\section*{Where does the b-type $K_a=1\leftarrow0$ Q line of an HCOOH hybrid band lie?}

\subsection*{Question}

I am modelling in-plane fundamentals of HCOOH vapour in a wafer-process chamber. My model is a rigid, planar, near-prolate top with the same rotational constants in both vibrational states. The assumed constants are $A=2.6$ and $B=0.4\ \mathrm{cm^{-1}}$; planarity then gives $C=AB/(A+B)=0.347\ \mathrm{cm^{-1}}$. Where is the b-type Q line $K_a=1\leftarrow0$ at $J=5$?

\textbf{My attempt, which is wrong.} Let $\bar B=(B+C)/2$. The $K_a=1$ pair is centred $A-\bar B$ above $K_a=0$ and split by $(B-C)J(J+1)/2$. The b-type line ends on the upper component, so its offset from the band origin is
\begin{equation}
\Delta\tilde\nu=A-\bar B+\frac{(B-C)J(J+1)}{2}=3.03\ \mathrm{cm^{-1}}.
\label{eq:wrong}
\end{equation}
Where is the error?

\subsection*{Answer}

\textbf{Symptom.} Set $J=1$. The levels $J_{K_aK_c}$ are $1_{01}$ at $B+C$, $1_{11}$ at $A+C$ and $1_{10}$ at $A+B$. The b-type line $1_{10}\leftarrow1_{01}$ therefore lies at $A-C$, but \eqref{eq:wrong} gives $A-C+(B-C)/2$.

\textbf{Faulty line.} The last term of \eqref{eq:wrong} is the distance between the two components. Measured from their centre, each component moves by half of it.

\textbf{Mended derivation.} With $J_\pm=J_b\pm iJ_c$ and energies in wavenumbers,
\begin{equation}
H=\bar B\,\mathbf J^2+(A-\bar B)J_a^2+\frac{B-C}{4}\left(J_+^2+J_-^2\right).
\end{equation}
The last term couples $K=1$ to $K=-1$ with element $(B-C)J(J+1)/4$. To first order in $B-C$, this raises one combination and lowers the other by that amount, while $K=0$ stays put. Levels of one $J$ rise with $K_a-K_c$, so the upper component has $K_c=J-1$ and the lower $K_c=J$.

Half-turns about $a$ and $c$ multiply a state by $(-1)^{K_a}$ and $(-1)^{K_c}$. A moment along $a$ changes sign under the second alone, along $b$ under both, and along $c$ under the first alone. Hence $(\Delta K_a,\Delta K_c)$ is (even, odd) for a type, (odd, odd) for b type and (odd, even) for c type. From $J_{0,J}$, b-type Q lines reach the upper component and c-type ones the lower:
\begin{equation}
\Delta\tilde\nu=\pm\left[A-\bar B+s\,\frac{(B-C)J(J+1)}{4}\right],\qquad s_b=+1,\quad s_c=-1,
\label{eq:right}
\end{equation}
with the plus sign for $K_a=1\leftarrow0$ and the minus sign for $0\leftarrow1$.

As $J$ grows, the b-type pair moves outward and leaves a central gap. The c-type pair moves inward and brings Q intensity to the centre, as long as the bracket stays positive.

An in-plane mode has transition moment components $\mu_a$ and $\mu_b$ but $\mu_c=0$. Summed over $M$ and all final rotational states, the two parts have strengths in the ratio $\mu_a^2:\mu_b^2$, if the frequency and stimulated-emission factors are taken as constant across the band. The full splitting belongs to the a part: its $K_a=1$ Q lines lie at $\pm(B-C)J(J+1)/2$, inside the b-type gap at $J=5$.

\textbf{Size of the error.} For the model at $J=5$, \eqref{eq:right} gives $2.63\ \mathrm{cm^{-1}}$, and diagonalising the full $J=5$ matrix gives $2.65\ \mathrm{cm^{-1}}$. Your value exceeds that of \eqref{eq:right} by $(B-C)J(J+1)/4=0.400\ \mathrm{cm^{-1}}$, or $15\%$.

How does the error in the b-type $K_a=1\leftarrow0$ line grow with $J$? The plot shows its offset from \eqref{eq:wrong} and from \eqref{eq:right}, with $A=2.6$ and $B=0.4\ \mathrm{cm^{-1}}$ held fixed; the curves only guide the eye between integer $J$, and the points are the full rigid-rotor results at $J=1$ and $J=5$. The corrected curve meets the first point and passes just below the second, while yours lies above both and pulls further away from the corrected one as $J$ rises.

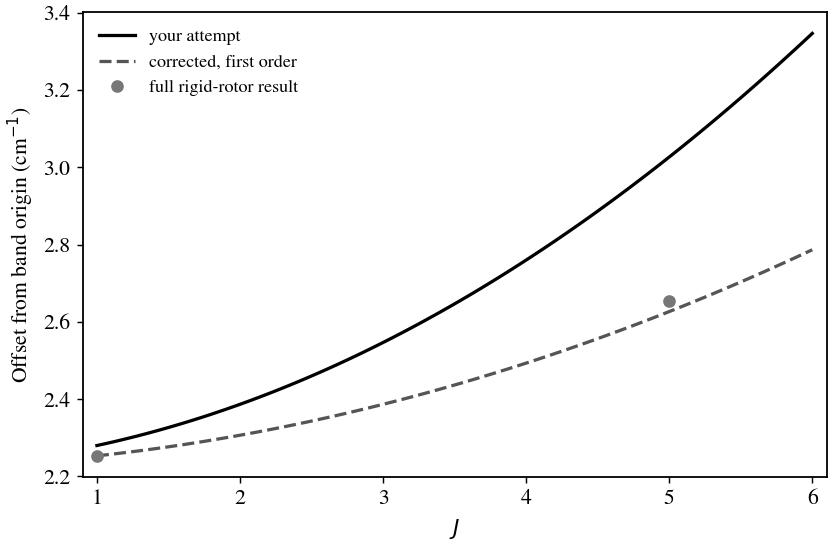

